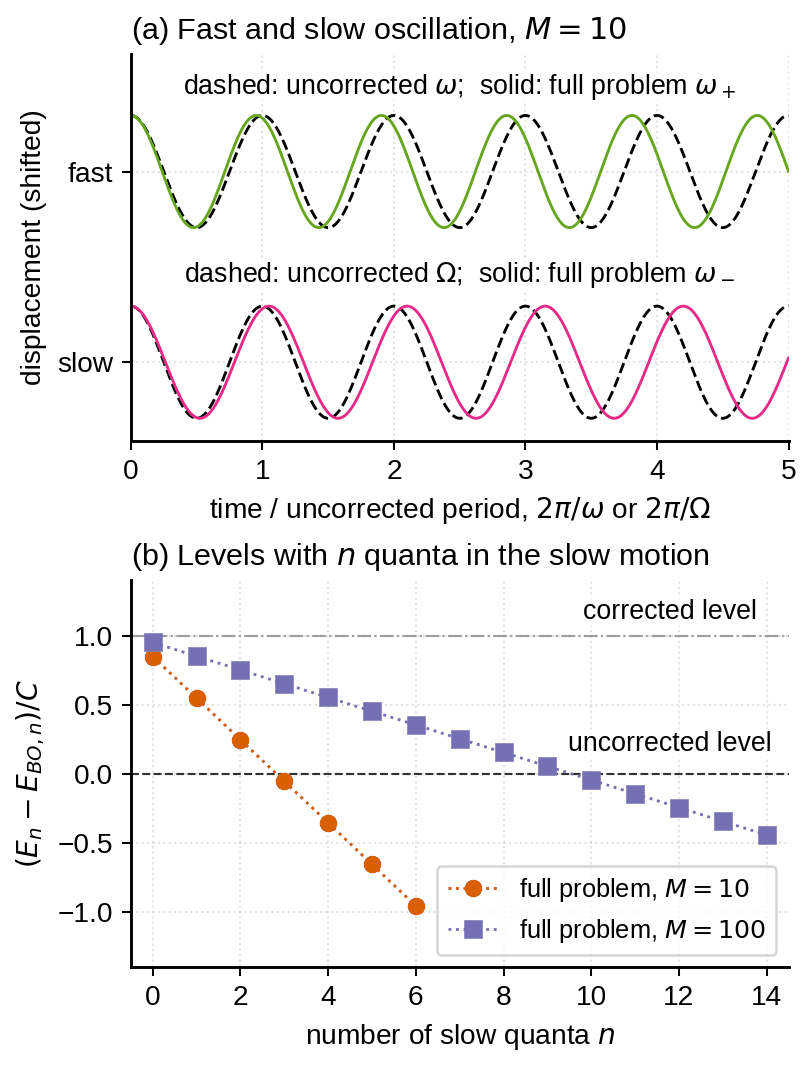

Two balls on springs, solved exactly. A light particle of mass 1 is tied to a heavy one of mass $M$ by a spring $k=1$; the heavy one is tethered to the origin by a spring $K=0.25$. Units have $\hbar=1$, so frequencies are also energies.

The uncorrected (Born–Oppenheimer) treatment holds the heavy particle still, finds the light particle's lowest energy, and uses that as the potential for the heavy motion. It gives a fast frequency $\omega=\sqrt{k}$ and a slow one $\Omega=\sqrt{K/M}$. Its ground-state energy can't lie above the true one. But in (b) both rows of points go down through the dashed line. Why should exciting the slow motion undo the bound?

**Start with the clocks.** In (a), each row has its own time unit. At the right edge both dashed curves are at a crest, and both solid curves are near their midlines. The green one is already coming down from its crest; the pink one is still climbing towards it. So one is a quarter cycle ahead and the other about a quarter cycle behind, after five periods:

$$\frac{0.25}{5}=5\%$$

The fast motion is 5% too slow in the uncorrected treatment, the slow motion about 5% too fast.

Possible reason: the light particle has inertia. In the slow motion it rides along, so the spring $K$ must move $M+1$ instead of $M$. In the fast motion the heavy particle recoils, and the reduced mass $M/(M+1)$ replaces 1. Frequencies go as $1/\sqrt{\text{mass}}$, so one is divided and the other multiplied by about $\sqrt{1+1/M}$. For $M=10$ that is $\sqrt{1.1}=1.049$. Good.

**Now turn clocks into energies.** The unit in (b) is $C=\omega/4M$, the kinetic energy it costs to have the light particle's state carried along by the heavy one. For $M=10$, $C=0.025$.

- Fast mode, zero-point energy only: $\tfrac12\times1\times0.05=+0.025$, which is $+1\,C$.
- Slow mode, per quantum: $\Omega=0.158$, and 5% of it is $0.0079$, which is $-0.32\,C$.

The ground state has half a slow quantum, so it should sit at $1-0.16=0.84$. The first orange circle agrees. After that, each quantum should take off another 0.32. From the first circle to the last I read a drop of 1.8 in six steps, or 0.30 per step. Close enough for a shift taken from a quarter cycle by eye.

**Where does the sign change?** With equal and opposite fractional shifts of about $1/2M$,

$$E_n-E_{BO,n}\approx\frac{1}{2M}\left[\frac{\omega}{2}-\left(n+\frac12\right)\Omega\right].$$

I hadn't expected anything so simple. The level crosses its uncorrected value when the energy in the slow motion equals the zero-point energy of the fast one. For $M=10$ this means $n+\tfrac12=0.5/0.158=3.2$. The circles change sides at the next whole $n$.

**Test it on the other mass.** For $M=100$, $\Omega=0.05$, so the balance is at $n+\tfrac12=10$. The squares cross the dashed line just there. Their slope should be gentler by $\sqrt{10}$, since in units of $C$ each quantum costs $2\Omega/\omega$. A heavier partner makes the error smaller, and also postpones the change of sign, but doesn't remove it.

**What the upper line adds.** The corrected treatment puts $C$ on top of the potential. Here $C$ is the same wherever the heavy particle is, so every level rises by the same amount: hence a flat line at 1. It pays for the fast mode's extra zero-point energy but leaves the slow mass at $M$. The growing distance from that line down to the points is the missing inertia, counted once per quantum.

All points do stay below the corrected line, and that holds generally: with a well-behaved light-particle state, the corrected levels are upper bounds one by one. The lower bound is safe only for the ground state. This model proves that no general lower bound exists for excited levels; whether the low vibrations of a particular molecule fall below their uncorrected values needs its own calculation.